## A wrong attempt at the Knudsen-layer jump, and its repair

**Student:** My solution is marked wrong, and I cannot find the line that fails. It says that vapour leaving a silver surface at 2400 K with Mach number 1 is as hot as the surface, and that 28.1% of the emitted atoms come back.

**Lecturer:** Both statements are wrong. Give me your premises first.

**Student:** The surface is the plane $x=0$, with temperature $T_s$ and saturation pressure $p_s=n_sk_BT_s$. The vapour fills $x>0$. I take it to be an ideal monatomic gas of atomic mass $m$, with elastic collisions, no external force and no exchange of radiation. The flow is steady and one-dimensional, and fluxes count positive along $+x$.

The evaporation coefficient is $a=1$: the surface absorbs every atom that hits it, and it emits the $c_x>0$ half of a Maxwellian at rest with density $n_s$ and temperature $T_s$. Here $\mathbf c$ is the atomic velocity. Across the Knudsen layer, collisions turn the distribution into a drifting Maxwellian with density $n$, temperature $T$, pressure $p=nk_BT$ and flow speed $u$:

$$f_\infty=\frac{n}{\pi^{3/2}v^3}\exp\left[-\frac{(c_x-u)^2+c_y^2+c_z^2}{v^2}\right],\qquad v=\sqrt{\frac{2k_BT}{m}}.$$

The sound speed is $\sqrt{5k_BT/3m}$, so the speed ratio $S=u/v$ and the Mach number $M$ are related by $S=\sqrt{5/6}\,M$. I prescribe $M=1$ at the outer edge of the layer, which gives $S$ = 0.913.

**Lecturer:** What do you assume for the atoms that arrive at the surface?

**Student:** At $x=0$ their distribution is $\beta f_\infty$ for $c_x<0$, with an unknown amplitude $\beta$. The jump is described by

$$r=\frac{n}{n_s},\qquad \tau=\sqrt{\frac{T}{T_s}}.$$

### The wrong attempt

**Student:** With $v_s=\sqrt{2k_BT_s/m}$, the emitted atoms carry the momentum flux $p_s/2$ and the number flux

$$\Gamma_s=\frac{n_sv_s}{2\sqrt\pi}=\frac{p_s}{\sqrt{2\pi mk_BT_s}}.$$

For the returning atoms I put $\xi=c_x/v$ and need two half-range moments, both normalised to 1 at $S=0$:

$$F=2\int_{-\infty}^0|\xi|\,e^{-(\xi-S)^2}d\xi=e^{-S^2}-\sqrt\pi\,S\,\mathrm{erfc}\,S,$$

$$G=\frac{4}{\sqrt\pi}\int_{-\infty}^0\xi^2e^{-(\xi-S)^2}d\xi=(2S^2+1)\,\mathrm{erfc}\,S-\frac{2S}{\sqrt\pi}e^{-S^2}.$$

At Mach 1, $F$ = 0.116 and $G$ = 0.0769. The returning atoms contribute the number flux $-\beta r\tau F\,\Gamma_s$ and the momentum flux $+\beta r\tau^2G\,p_s/2$. The second sign is positive because they carry negative momentum in the negative direction.

At the outer edge the two fluxes are $nu$ and $p+mnu^2$. Equating the fluxes at the two boundaries, in units of $\Gamma_s$ and $p_s/2$, gives

$$1-\beta r\tau F=2\sqrt\pi\,S\,r\tau, \tag{1}$$

$$1+\beta r\tau^2G=(4S^2+2)\,r\tau^2. \tag{2}$$

I multiply (1) by $\tau G$ and (2) by $F$, add them, and use $2\sqrt\pi\,SG+(4S^2+2)F=2e^{-S^2}$. That gives $r$, and eliminating $r$ instead gives $\beta$:

$$r=\frac{e^{S^2}(F+\tau G)}{2\tau^2},\qquad \beta=\frac{(4S^2+2)\,\tau-2\sqrt\pi\,S}{F+\tau G}. \tag{3}$$

The fraction of the emitted atoms that return is

$$\phi=\beta r\tau F=1-2\sqrt\pi\,S\,r\tau. \tag{4}$$

A heater holds the surface at $T_s$ and supplies whatever energy is needed. So I write no energy balance and give the vapour the temperature of its source:

$$\tau=1\qquad\text{(wrong)}. \tag{5}$$

Then $r$ = 0.222, $\beta$ = 10.9 and $\phi$ = 0.281. These values satisfy (1) and (2), and the distribution is nowhere negative. What is there to object to?

### The symptom

**Lecturer:** Compare the energy your stream carries away with the energy the surface emits. In a Maxwellian the mean of $c_y^2+c_z^2$ is $2k_BT/m$. With $\xi=c_x/v_s$ for the emitted atoms, their kinetic energy flux is therefore

$$E_s=\frac{mn_sv_s^3}{2\sqrt\pi}\int_0^\infty\xi(\xi^2+1)e^{-\xi^2}d\xi=2k_BT_s\,\Gamma_s.$$

The same moment of $f_\infty$, taken over all velocities, is

$$E_\infty=nu\left(\tfrac52k_BT+\tfrac12mu^2\right)=\sqrt\pi\,S\left(S^2+\tfrac52\right)r\tau^3E_s. \tag{6}$$

Put in your values.

**Student:** I get $E_\infty/E_s$ = 1.20. The stream carries off more than the surface emits.

**Lecturer:** And the returning atoms take some of the emitted energy back into the surface, which widens the gap. Your layer contains a source of energy, although your premises provide none.

**Student:** Then I picked the wrong closure. I will leave $\tau$ free and set $\beta=1$, so that the returning atoms are the backward half of the stream as it stands. Equation (3) then gives

$$\tau=\frac{2\sqrt\pi\,S+F}{4S^2+2-G},$$

so $T/T_s$ = 0.407, $r$ = 0.468 and $\phi$ = 0.0347. The outgoing energy flux is now 0.654 $E_s$, which is below the emitted flux.

**Lecturer:** You now have two different answers that satisfy (1) and (2) equally well, and that is the second symptom. Choose any

$$\tau\ge\frac{2\sqrt\pi\,S}{4S^2+2},$$

and (3) returns a positive $r$ and a non-negative $\beta$. At the lower limit, $T/T_s$ = 0.368, no atom returns. From there the backflow passes continuously through every value up to your 28.1% at $T=T_s$. Two equations in three unknowns leave the jump undetermined, and each of your answers is fixed by the guess you added.

### The faulty line

**Lecturer:** Equations (1) to (4) stand. The faulty line is (5), together with the sentence before it that discards the energy balance.

**Student:** But the surface is attached to a heater. Why should energy be conserved in an open system?

**Lecturer:** Draw the control volume in the gas, from just outside the surface to the outer edge of the layer. The heater lies outside it. It maintains $T_s$ and so fixes the emitted distribution, but energy enters or leaves this volume by riding on atoms.

Inside the volume the steady Boltzmann equation reads $c_x\,\partial f/\partial x=C[f]$, where $C$ is the collision term. Multiply by a quantity $\psi(\mathbf c)$ whose sum is conserved in a collision, and integrate over velocity. The collision term drops out:

$$\frac{d}{dx}\int c_x\,\psi\,f\,d^3c=0,\qquad \psi=1,\quad mc_x,\quad \tfrac12mc^2. \tag{7}$$

You used the first two cases. The third follows from the same premise of elastic collisions, so you cannot keep two and reject the third.

**Student:** What about the latent heat? That looks like a missing term.

**Lecturer:** It is spent in freeing the atom from the condensed phase, before the atom enters the control volume. If you want to carry it along, add the same constant energy to every atom. That adds a multiple of (1) to the energy balance and leaves the solution unchanged.

### The mended derivation

**Lecturer:** The energy of the returning atoms requires a third half-range moment:

$$H=\int_{-\infty}^0|\xi|(\xi^2+1)e^{-(\xi-S)^2}d\xi=\tfrac12(S^2+2)e^{-S^2}-\tfrac{\sqrt\pi}{2}S\left(S^2+\tfrac52\right)\mathrm{erfc}\,S.$$

At Mach 1, $H$ = 0.0852. The net energy flux at the surface is $E_0=(1-\beta r\tau^3H)E_s$. By (7) it equals $E_\infty$, so the line that replaces (5) is

$$1-\beta r\tau^3H=\sqrt\pi\,S\left(S^2+\tfrac52\right)r\tau^3. \tag{8}$$

**Student:** That makes three nonlinear equations full of error functions. Do I have to solve them numerically?

**Lecturer:** No. Compare the coefficients of $e^{-S^2}$ and of $\mathrm{erfc}\,S$ in the three moments, and you find

$$H=F-\frac{\sqrt\pi\,S}{4}\,G.$$

Now define the energy that a trial solution creates in the layer, relative to the emitted energy:

$$\Delta=\frac{E_\infty-E_0}{E_s}=\sqrt\pi\,S\left(S^2+\tfrac52\right)r\tau^3+\beta r\tau^3F-\frac{\sqrt\pi\,S}{4}\,\beta r\tau^3G-1.$$

Remove $\beta$ with your own two equations.

**Student:** From (1), $\beta r\tau^3F=\tau^2-2\sqrt\pi\,S\,r\tau^3$. From (2), $\beta r\tau^3G=(4S^2+2)\,r\tau^3-\tau$. The terms containing $r$ add up to

$$\sqrt\pi\,S\,r\tau^3\left[\left(S^2+\tfrac52\right)-2-\left(S^2+\tfrac12\right)\right]=0,$$

and what remains is

$$\Delta=\tau^2+\frac{\sqrt\pi\,S}{4}\,\tau-1. \tag{9}$$

**Lecturer:** This tests your whole family at once. Your first guess, $\tau=1$, has $\Delta=\sqrt\pi\,S/4$. That vanishes for a vapour at rest, but at Mach 1 it creates 40.5% of the emitted energy flux out of nothing. Your second guess, $\beta=1$, destroys 33.5% of it.

For $\tau>0$, $\Delta$ rises monotonically from $-1$, so energy conservation selects a single positive root:

$$\boxed{\;\tau=\sqrt{1+\frac{\pi S^2}{64}}-\frac{\sqrt\pi\,S}{8}\;} \tag{10}$$

Since $\Delta>0$ at $\tau=1$ whenever $S>0$, this root lies below 1: the outflowing vapour is colder than the surface.

Where in your family of solutions is energy conserved? The plot follows $\Delta$ and the returning fraction $\phi$ at Mach 1, with (1) and (2) satisfied throughout, from $T/T_s$ = 0.368, where no atom returns, to your first guess, $T=T_s$, at the right edge. The backflow rises smoothly and singles out no temperature, but $\Delta$ crosses zero only at $T/T_s$ = 0.669, between your two guesses: every colder solution destroys energy, and every hotter one creates it.

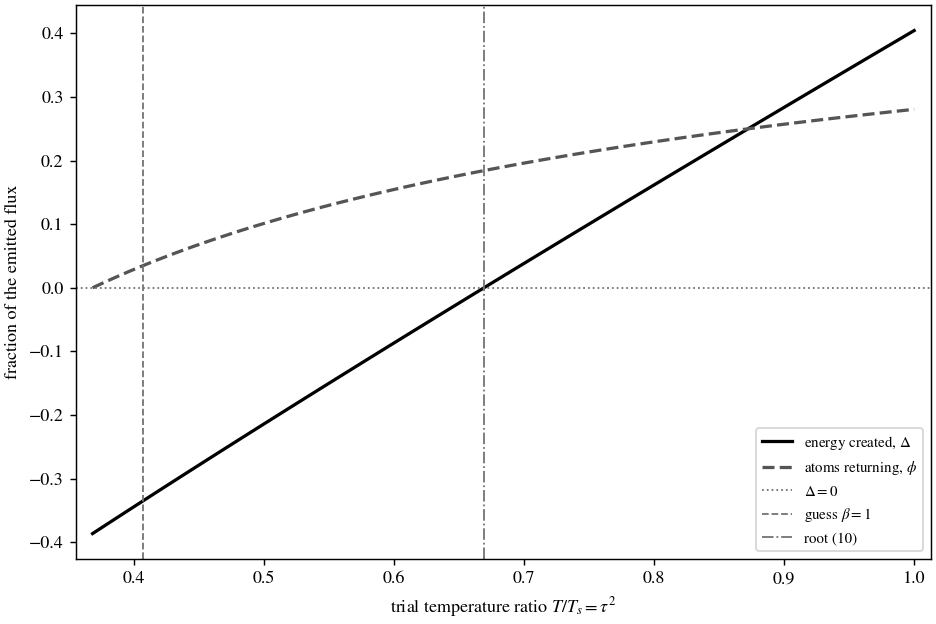

**Student:** At Mach 1, $\pi S^2/64=5\pi/384$. Equations (10), (3) and (4) then give:

- temperature ratio $T/T_s$ = 0.669
- density ratio $n/n_s$ = 0.308
- pressure ratio $p/p_s=r\tau^2$ = 0.206
- backflow amplitude $\beta$ = 6.29
- returning fraction $\phi$ = 0.184

So 18% of the emitted atoms return, and the net flux is 0.816 $\Gamma_s$. But I distrust an amplitude of 6.29. Does it not put more returning atoms at the surface than emitted ones?

**Lecturer:** It multiplies the backward tail of $f_\infty$, which holds the fraction $\tfrac12\mathrm{erfc}\,S$ = 0.0984 of the stream's atoms. The density of returning atoms at the surface is $\tfrac12\beta r\,n_s\,\mathrm{erfc}\,S$ = 0.191 $n_s$, less than the $n_s/2$ of the emitted atoms.

**Student:** Here is another objection. An emitted atom brings $2k_BT_s$ on average. By (6), an atom in the sonic stream accounts for $\left(\tfrac52+\tfrac56\right)k_BT=\tfrac{10}{3}k_BT$. Equating the two gives $T/T_s=3/5$, which is not your result.

**Lecturer:** That would hold if the returning atoms also carried $2k_BT_s$ each. Divide their energy flux by their number flux, and their mean energy is $\varepsilon=2k_BT\,H/F$ = 0.980 $k_BT_s$. They take back less than the average, which leaves more for each atom that escapes. The balance per emitted atom is

$$2k_BT_s-\phi\,\varepsilon=(1-\phi)\,\tfrac{10}{3}k_BT,$$

and it returns $T/T_s$ = 0.669.

**Student:** Still, the shape $\beta f_\infty$ is a guess too. Why is your guess allowed and mine not?

**Lecturer:** The shape is a premise, and the numbers are those of the moment model built on it. They also rest on $a=1$, a steady plane flow, a monatomic gas with elastic collisions, and the prescribed Mach number. These premises can be met together with all three balances, as (10) shows. Adding $\tau=1$ to them contradicts the third case of (7) for every $S>0$.

### The size of the error for silver

**Student:** How far off was I in the actual problem?

**Lecturer:** Take $T_s$ = 2400 K and $m$ = 107.87 amu. For the absolute fluxes, assume a round saturation pressure of 100 kPa, so that the fluxes and pressures below are the model's and not measured properties of silver. The emitted mass flux is then $m\Gamma_s$ = 92.8 kg/(m² s), and $E_s$ = 34.3 MW/m².

The flow speed is $u=\sqrt{5k_BT/3m}$ and the net mass flux is $J=(1-\phi)\,m\Gamma_s$. The recoil pressure on the surface is the total momentum flux, which by (2) is $p+mnu^2=\tfrac83\,r\tau^2p_s$ at Mach 1.

| Quantity | Wrong, $\tau=1$ | Mended | Error relative to the mended value |
|---|---|---|---|
| Vapour temperature (K) | 2400 | 1606 | +49% |
| Density ratio $n/n_s$ | 0.222 | 0.308 | −28% |
| Flow speed (m/s) | 555 | 454 | +22% |
| Returning fraction | 0.281 | 0.184 | +52% |
| Net mass flux (kg/(m² s)) | 66.7 | 75.7 | −12% |
| Recoil pressure (kPa) | 59.3 | 55.0 | +7.8% |

The relative errors depend on $S$ alone, so the assumed saturation pressure does not enter them.

**Student:** The recoil pressure is the least affected entry, so a check on it would have been the weakest of these tests. Meanwhile my vapour is 794 K too hot, and my layer creates 13.9 MW/m² with no source.

**Lecturer:** The error also passes into a vapour pressure deduced from a sonic evaporation rate. Inverting the expression for $J$ gives

$$p_s=\frac{J}{1-\phi}\sqrt{\frac{2\pi k_BT_s}{m}}.$$

With your returning fraction of 0.281 in place of 0.184, the same mass flux yields a saturation pressure that is 13% too high.